Dear Ruth,

In the black-disc model, the elastic pattern around a specular H$_2$ beam fixes two lengths of an adatom on Pt(111): the radius $R$ inside which the adatom removes molecules from the elastic beam, and the width $d$ of the edge of that region. The six problems below derive the pattern, its cross sections and the effect of the edge, and then turn readings into $R$ and $d$.

\textbf{Conventions.} The time factor is $e^{-i\omega t}$, the wavenumber is $k$, and the $z$ axis points along the unscattered outgoing beam. The plane $z=0$ lies just behind the scatterer, and $\mathbf b$ is the position in it, with $b=|\mathbf b|$. Without the scatterer the outgoing wave is $e^{ikz}$. With it, the wave in the plane is $S(b)$. The blocking profile is $g(b)=1-S(b)$, and it falls off fast enough for the integrals below to converge.

For an adatom on a mirror at normal incidence, the plane lies just above the adatom, $z$ is the outward surface normal, and $e^{ikz}$ stands for the specularly reflected wave. The phase of the mirror's reflection coefficient multiplies every outgoing amplitude alike and drops out of the intensities.

\section*{Problem 1: from the plane to the detector}

Show that the wave far away is $e^{ikz}+f_{\rm det}\,e^{ikr}/r$, and express $f_{\rm det}$ at the angle $\theta$ through $g(b)$.

\textbf{Solution.} The difference $u=\psi-e^{ikz}$ is an outgoing solution of the Helmholtz equation in $z>0$, with the boundary value $-g(b)$ at $z=0$. The first Rayleigh--Sommerfeld formula for such a solution gives
\begin{equation}
u(\mathbf r)=\frac{1}{2\pi}\int g(b)\,\frac{\partial}{\partial z}\frac{e^{ik\ell}}{\ell}\,d^2b ,\qquad \ell=|\mathbf r-\mathbf b| .
\end{equation}
Let $\mathbf n=\mathbf r/r$. For $r\to\infty$ at fixed $b$ one has $\ell=r-\mathbf n\cdot\mathbf b+O(b^2/r)$, so the derivative tends to $ik\cos\theta\,e^{ikr}e^{-ik\mathbf n\cdot\mathbf b}/r$. The part of $k\mathbf n$ that lies in the plane is the transverse wavevector $\mathbf q$, with
\begin{equation}
q=k\sin\theta .
\end{equation}
The integral over the azimuth of $e^{-i\mathbf q\cdot\mathbf b}$ is $2\pi J_0(qb)$. Hence
\begin{equation}
f_{\rm det}=\cos\theta\,f(q),\qquad f(q)=ik\int_0^\infty b\,J_0(qb)\,g(b)\,db .
\label{amp}
\end{equation}
At small angles $\cos\theta\to1$ and $f_{\rm det}\to f$. At larger angles, dividing a measured intensity by $\cos^2\theta$ recovers $|f|^2$ within this plane model.

\section*{Problem 2: the sharp black disc}

Let every molecule with $b<R$ leave the elastic channel, so that $S=0$ there, and let $S=1$ for $b>R$. Find $f(q)$, its forward value, the first dark ring and the positions of the side maxima of $|f|^2$.

\textbf{Solution.} Now $g=1$ inside the disc and $g=0$ outside. Since $\frac{d}{dx}[xJ_1(x)]=xJ_0(x)$, equation (\ref{amp}) gives
\begin{equation}
f(q)=ik\,\frac{R\,J_1(qR)}{q} .
\label{disc}
\end{equation}
For $q\to0$, $J_1(qR)\to qR/2$, and therefore $f(0)=ikR^2/2$. Relative to the forward direction the intensity is
\begin{equation}
\frac{|f(q)|^2}{|f(0)|^2}=\left[\frac{2J_1(x)}{x}\right]^2,\qquad x=qR .
\label{airy}
\end{equation}
The first dark ring lies at the first positive zero of $J_1$, which is $x_1=3.8317$. The side maxima follow from
\begin{equation}
\frac{d}{dx}\frac{J_1(x)}{x}=-\frac{J_2(x)}{x} ,
\end{equation}
so they lie at the positive zeros of $J_2$. The first two are $y_1=5.1356$ and $y_2=8.4172$.

\section*{Problem 3: where the molecules go}

In the limit $kR\to\infty$, find the elastic, absorption and total cross sections of the sharp disc, and the share of the diffracted molecules that falls inside the first dark ring.

\textbf{Solution.} At small angles the solid angle is $d\Omega=d^2q/k^2$. With (\ref{disc}),
\begin{equation}
\sigma_{\rm el}=\frac{1}{k^2}\int|f|^2\,d^2q=2\pi R^2\int_0^\infty\frac{J_1^2(x)}{x}\,dx .
\end{equation}
The derivatives $J_0'=-J_1$ and $J_1'=J_0-J_1/x$ give $\frac{d}{dx}(J_0^2+J_1^2)=-2J_1^2/x$, and therefore
\begin{equation}
\int_0^X\frac{J_1^2(x)}{x}\,dx=\frac12\left[1-J_0^2(X)-J_1^2(X)\right] .
\label{ring}
\end{equation}
For large $X$ the sum $J_0^2+J_1^2$ tends to $2/(\pi X)$. The part beyond $X=kR$ thus vanishes as $kR\to\infty$, which justifies the infinite upper limit. The integral becomes $1/2$, and $\sigma_{\rm el}=\pi R^2$.

For any profile, Parseval's theorem applied to (\ref{amp}) gives the same cross section as an integral over the plane. The flux that is missing in the plane gives the absorption, because for small-angle waves the normal flux is proportional to $|\psi|^2$:
\begin{equation}
\sigma_{\rm el}=2\pi\int_0^\infty b\,|1-S|^2\,db,\qquad
\sigma_{\rm abs}=2\pi\int_0^\infty b\,\bigl(1-|S|^2\bigr)\,db .
\label{sig}
\end{equation}
For the sharp disc each integral equals $R^2/2$. The sum of the two integrands is $2b\,{\rm Re}(1-S)$, which with (\ref{amp}) is the optical theorem:
\begin{equation}
\sigma_{\rm tot}=\sigma_{\rm el}+\sigma_{\rm abs}=\frac{4\pi}{k}\,{\rm Im}\,f(0) .
\end{equation}
Inserting $f(0)=ikR^2/2$ gives
\begin{equation}
\sigma_{\rm el}=\sigma_{\rm abs}=\pi R^2,\qquad \sigma_{\rm tot}=2\pi R^2 .
\end{equation}
The disc takes $\pi R^2$ out of the beam by absorption. The hole that it leaves in the wave diffracts the same amount into other directions.

By (\ref{ring}) with $X=x_1$, where $J_1=0$, the share of the diffracted molecules inside the first dark ring is $1-J_0^2(x_1)=0.838$.

\section*{Problem 4: a soft edge}

Replace the step by the Fermi profile
\begin{equation}
g(b)=\frac{1}{1+e^{(b-R)/d}},\qquad S(b)=1-g(b) ,
\label{fermi}
\end{equation}
with real $S$ and $d\ll R$. Find the factor by which the edge changes $f(q)$, to leading order in $d/R$.

\textbf{Solution.} Define the edge weight
\begin{equation}
w(b)=-\frac{dg}{db}=\frac{1}{4d\cosh^2[(b-R)/2d]} .
\end{equation}
It is even in $\xi=b-R$, and its area is 1 up to a term of order $e^{-R/d}$. Integrate (\ref{amp}) by parts, using $bJ_0(qb)=\frac{d}{db}[bJ_1(qb)/q]$. The boundary terms vanish, at $b=0$ through the factor $bJ_1$ and at infinity through $g$. What remains is
\begin{equation}
f(q)=\frac{ik}{q}\int_0^\infty w(b)\,b\,J_1(qb)\,db .
\label{parts}
\end{equation}
This is an average of sharp discs whose radii are spread over the edge. Let $d/R\to0$ in two ways.

\emph{Fixed $qR$.} Then $qd\to0$, the function $bJ_1(qb)$ does not change across the edge, and (\ref{parts}) returns the sharp disc (\ref{disc}).

\emph{Fixed $qd$.} Then $qR\to\infty$, and near the edge
\begin{equation}
b\,J_1(qb)\to\sqrt{\frac{2R}{\pi q}}\;\cos\!\left(qR-\frac{3\pi}{4}+q\xi\right) .
\end{equation}
Since $w$ is even, the term with $\sin q\xi$ averages to zero. The term with $\cos q\xi$ multiplies the sharp-disc value by
\begin{equation}
F=\int_{-\infty}^{\infty}w\,\cos(q\xi)\,d\xi .
\end{equation}
To evaluate $F$, take $g$ itself as the variable. From (\ref{fermi}), $e^{\xi/d}=(1-g)/g$, and $w\,d\xi=-dg$. With $s=qd$,
\begin{equation}
F=\int_0^1 g^{-is}(1-g)^{is}\,dg=\Gamma(1-is)\,\Gamma(1+is)=\frac{\pi s}{\sinh\pi s} .
\end{equation}
The second step is the beta integral with $\Gamma(2)=1$, and the third is the reflection formula of the gamma function. Since $F\to1$ for $s\to0$, one expression covers both limits:
\begin{equation}
f(q)=ik\,\frac{R\,J_1(qR)}{q}\;\frac{\pi qd}{\sinh(\pi qd)} .
\label{final}
\end{equation}
Its error, measured against the envelope of the oscillations, vanishes as $d/R\to0$ in either limit. To this order the dark rings stay at the zeros of $J_1(qR)$. The side maxima lose height, and for $\pi qd\gg1$ the amplitude factor tends to $2\pi qd\,e^{-\pi qd}$.

\section*{Problem 5: the cross sections with the edge}

Find $\sigma_{\rm el}$, $\sigma_{\rm abs}$ and $\sigma_{\rm tot}$ for the profile (\ref{fermi}), dropping terms of order $e^{-R/d}$.

\textbf{Solution.} The mean square of $\xi$ under the weight $w$ follows from the expansion of $F$ in $q$. On one side, $F=1-q^2\langle\xi^2\rangle/2+\dots$; on the other, $\pi s/\sinh\pi s=1-\pi^2s^2/6+\dots$. Hence $\langle\xi^2\rangle=\pi^2d^2/3$. Integration by parts then gives
\begin{equation}
\int_0^\infty b\,g\,db=\frac12\int_0^\infty b^2\,w\,db=\frac{R^2}{2}+\frac{\pi^2d^2}{6} .
\end{equation}
The Fermi profile obeys $w=g(1-g)/d$, which means $g^2=g-d\,w$. Since $\int b\,w\,db=R$,
\begin{equation}
\int_0^\infty b\,g^2\,db=\frac{R^2}{2}-Rd+\frac{\pi^2d^2}{6} .
\end{equation}
In (\ref{sig}) the elastic integrand is $b\,g^2$, and the absorption integrand is $b\,(2g-g^2)$. The results are
\begin{equation}
\sigma_{\rm el}=\pi R^2-2\pi Rd+\frac{\pi^3d^2}{3},\qquad
\sigma_{\rm abs}=\pi R^2+2\pi Rd+\frac{\pi^3d^2}{3} ,
\label{soft}
\end{equation}
\begin{equation}
\sigma_{\rm tot}=2\pi R^2+\frac{2\pi^3d^2}{3} .
\label{softtot}
\end{equation}
To first order in $d$, the edge moves the area $2\pi Rd$ from elastic scattering to absorption and leaves the total unchanged.

\section*{Problem 6: H$_2$ on an adatom on Pt(111)}

An H$_2$ beam of energy $80$ meV and molecular mass $2.016$ amu falls at normal incidence on a Pt(111) terrace with isolated adatoms. The terrace is an assumed flat, rigid mirror that reflects every molecule elastically. The adatom is an assumed black disc with the edge (\ref{fermi}). A molecule that sticks, dissociates or leaves in another internal state counts as absorbed.

Take two invented readings for the pattern of one adatom. The first dark ring lies at $\theta_1=5.0^\circ$ from the specular direction. The intensity at $qR=y_2$, divided by that at $qR=y_1$, is $Q=0.15$, after each intensity has been divided by its $\cos^2\theta$. Find $R$, $d$ and the cross sections. Then find the specular intensity for $0.02$ adatoms per nm$^2$.

\textbf{Solution.} \emph{Radius.} With the beam energy $E$ and the molecular mass $m$, the wavenumber is
\begin{equation}
k=\frac{\sqrt{2mE}}{\hbar}=87.8\ {\rm nm}^{-1} .
\end{equation}
The dark ring gives
\begin{equation}
R=\frac{x_1}{k\sin\theta_1}=0.500\ {\rm nm} ,
\end{equation}
so that $kR=44.0$. The two angles at which to read the side maxima follow from $\sin\theta=(y_j/x_1)\sin\theta_1$, without knowledge of the beam energy.

\emph{Edge width.} Let $t=d/R$. From (\ref{final}) the intensity ratio is
\begin{equation}
Q=Q_0\left[\frac{y_2\,\sinh(\pi y_1t)}{y_1\,\sinh(\pi y_2t)}\right]^2,\qquad
Q_0=\left[\frac{y_1\,J_1(y_2)}{y_2\,J_1(y_1)}\right]^2=0.238 .
\label{ratio}
\end{equation}
Here $Q_0$ is the ratio for a sharp disc. The function $v\coth v$ increases with $v>0$, so the logarithmic derivative of the bracket with respect to $t$ is negative. The ratio therefore falls steadily from $Q_0$ to zero, and a reading between these values has one solution. For the present reading it is $t=0.0590$, hence
\begin{equation}
d=tR=0.0295\ {\rm nm} .
\end{equation}
Direct integration of (\ref{amp}) with this $t$ gives the ratio $0.150$, against the reading $0.15$.

The soft edge lowers the second side maximum by a larger factor than the first. The curves show $|f|^2$ from (\ref{airy}) and (\ref{final}), in percent of the forward value, from just inside the first dark ring outwards. Both have the beam energy $80$ meV and $R=0.500$ nm, the soft edge has $d=0.0295$ nm, and the vertical lines mark the two reading angles.

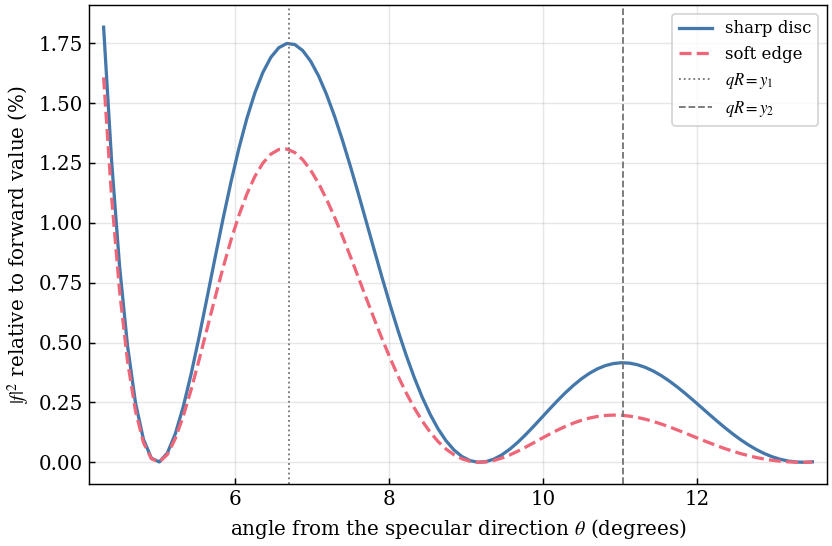

\emph{Side maxima.} The table lists $|f|^2$ at the two reading angles, in percent of the forward value, from (\ref{airy}) for the sharp disc and with the factor $F^2$ for the soft edge.

\begin{center}
\begin{tabular}{cccc}
$qR$ & $\theta$ (degrees) & sharp disc (\%) & soft edge (\%) \\ \hline
5.14 & 6.71 & 1.75 & 1.31 \\
8.42 & 11.0 & 0.416 & 0.196
\end{tabular}
\end{center}

\emph{Cross sections.} Equations (\ref{soft}) and (\ref{softtot}) give
\begin{equation}
\sigma_{\rm el}=0.703\ {\rm nm}^2,\qquad
\sigma_{\rm abs}=0.889\ {\rm nm}^2,\qquad
\sigma_{\rm tot}=1.59\ {\rm nm}^2 .
\end{equation}
The geometric disc area is $\pi R^2=0.787$ nm$^2$.

\emph{Specular beam.} Let $n$ be the number of adatoms per area, and let their blocking profiles add. The specular amplitude is the average of the outgoing wave over the illuminated plane. Each adatom lowers the integral of that wave by $\int g\,d^2b=\sigma_{\rm tot}/2$. With $I_0$ the specular intensity of the bare mirror,
\begin{equation}
\frac{I}{I_0}=\left(1-\frac{n\,\sigma_{\rm tot}}{2}\right)^2=0.968 .
\end{equation}
To first order in $n$ the loss is $n\sigma_{\rm tot}$: the specular detector misses the diffracted molecules as well as the absorbed ones. The values of $R$ and $d$ belong to the mirror-and-disc model and to the invented readings. With your own $\theta_1$ and $Q$, the same two steps give the model's radius and edge width for your adatom.

Yours,

Anselm